# Escape probability of a two-state VRT cell under daily monitoring

A DRAM cell with variable retention time (VRT) is modelled with two states. In the good state it passes the retention test; in the leaky state it fails. The cell escapes a monitoring run if all $n$ tests find it good.

The premises are:

- Dwell times in the two states are independent and exponentially distributed, with means $t_g$ (good) and $t_b$ (leaky).
- The cell is in its stationary state at the first test.
- Each test is treated as an instantaneous reading of the state, and it doesn't change the state.
- Successive tests are separated by a time $D$.

The model cell is tested once per day, so $D$ = 1 day, with $t_g$ = 30 days and an assumed $t_b$ = 10 days. The run has $n$ = 14 tests.

## Wrong attempt: tests treated as independent

**This attempt is wrong, and so is its answer.**

**Line 1.** In the stationary state, transitions out of the good state balance transitions into it: $p/t_g=(1-p)/t_b$. The probability of finding the cell good in a single test is therefore

$$p=\frac{t_g}{t_g+t_b}.$$

**Line 2.** Let $G_k$ be the event that test $k$ finds the cell good. The probability that all tests do so is written as

$$P(G_1,\dots,G_n)=P(G_1)\,P(G_2)\cdots P(G_n).$$

**Line 3.** Each factor equals $p$, so $P_{\text{wrong}}=p^n$.

With $p$ = 0.750, this gives an escape probability of 0.0178.

## The symptom

One way to escape is to be good at the first test and never leave that state before the last. The run spans $(n-1)D$ = 13 days. Exponential dwell times have no memory, so the probability of this uninterrupted stay is

$$P_{\text{stay}}=p\,e^{-(n-1)D/t_g}.$$

Its value is 0.486. The escape probability can't be smaller, because every uninterrupted stay is also an escape. The answer 0.0178 violates this bound.

The limit $D\to0$ shows the same fault. All tests then read the same state, so the escape probability must tend to $p$. The expression $p^n$ doesn't contain $D$ and stays below $p$ for $n\ge2$.

## The faulty line

Line 2 is the faulty one. The chain rule of probability requires conditional factors:

$$P(G_1,\dots,G_n)=P(G_1)\prod_{k=2}^{n}P(G_k\mid G_1,\dots,G_{k-1}).$$

Line 2 replaces each conditional probability by $P(G_k)$. A good reading, however, raises the probability of a good reading at the next test, as the following derivation shows.

## The mended derivation

**Step 1: reduce the condition.** With exponential dwell times, the future depends on the past through the present state alone. Since test $k-1$ reveals that state,

$$P(G_k\mid G_1,\dots,G_{k-1})=P(G_k\mid G_{k-1})=u(D),$$

where $u(t)$ is the probability that a cell good at time zero is good at time $t$. Excursions to the leaky state in between are included.

**Step 2: find $u$.** The good state is left at rate $1/t_g$ and entered from the leaky state at rate $1/t_b$:

$$\frac{du}{dt}=-\frac{u}{t_g}+\frac{1-u}{t_b},\qquad u(0)=1.$$

Define the correlation time $t_c$ by

$$\frac1{t_c}=\frac1{t_g}+\frac1{t_b}.$$

Because $t_c/t_b=p$, the equation becomes $du/dt=-(u-p)/t_c$. Its solution is

$$u(t)=p+(1-p)e^{-t/t_c}.$$

**Step 3: multiply.** The first test contributes $p$, and each of the remaining $n-1$ tests contributes $u(D)$:

$$\boxed{P_{\text{esc}}=p\left[p+(1-p)e^{-D/t_c}\right]^{n-1}}$$

For $D\to0$ this tends to $p$, as required. For $D\to\infty$ it tends to $p^n$, the result for independent tests.

The escape probability is plotted here against the time $D$ between tests, for $n$ = 14 tests with $t_g$ = 30 days and $t_b$ = 10 days held fixed. The correct result leaves the level $p$ as $D$ grows and falls towards the constant $p^n$. At $D=t_c$ it is still clearly above $p^n$, and the two curves merge only when $D$ is several times $t_c$.

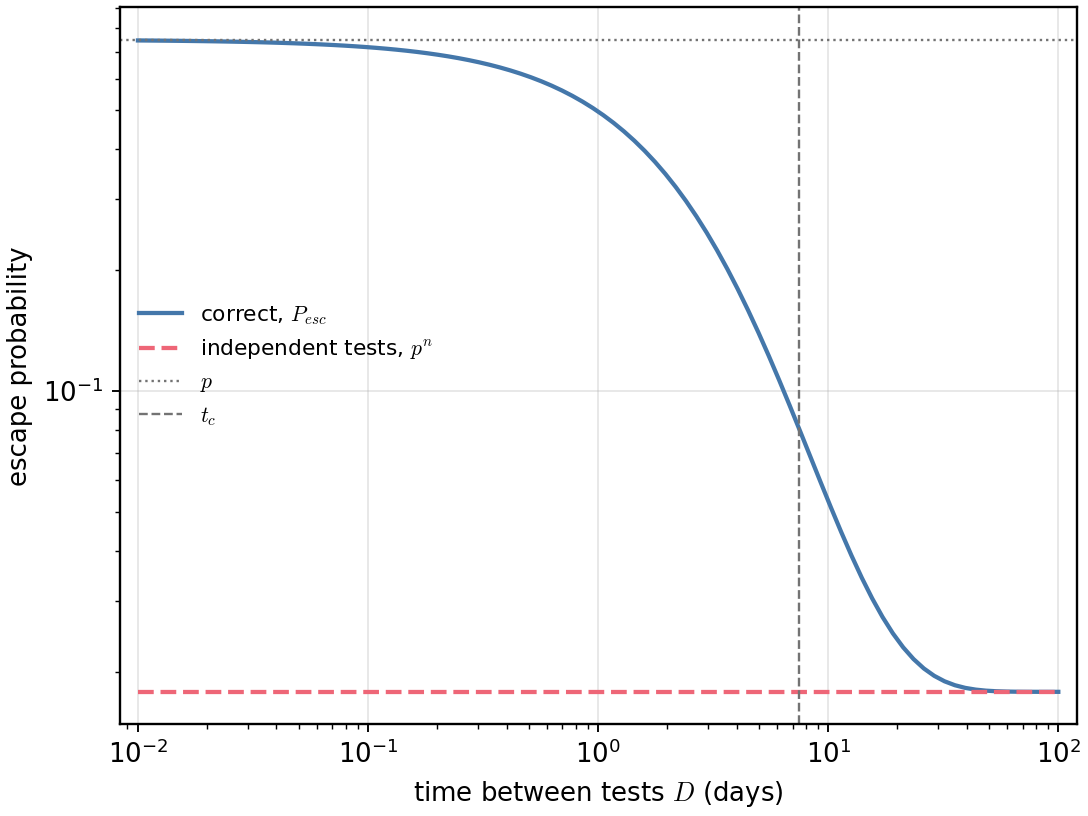

## Size of the error

For the model cell, $t_c$ = 7.50 days and $u(D)$ = 0.969.

| Quantity | Value |
|---|---:|
| Wrong escape probability, $p^n$ | 0.0178 |
| Lower bound, $P_{\text{stay}}$ | 0.486 |
| Correct escape probability, $P_{\text{esc}}$ | 0.497 |

The correct value lies above the bound. The ratio of the two answers is

$$\frac{P_{\text{esc}}}{P_{\text{wrong}}}=\left[\frac{u(D)}{p}\right]^{n-1},$$

which is 27.9 here. Since $u(D)>p$ for every finite $D$, the slip underestimates escapes whenever $n\ge2$.

The error also changes the length of the monitoring plan. Let the permitted escape probability be $\varepsilon$ = 0.05, which is below $p$. The wrong formula requires $n\ge\ln\varepsilon/\ln p$, or 11 tests. The correct one requires

$$n\ge1+\frac{\ln(\varepsilon/p)}{\ln u(D)},$$

or 87 daily tests. Stopping after the 11 tests of the wrong plan leaves an escape probability of 0.546, instead of the permitted 0.05.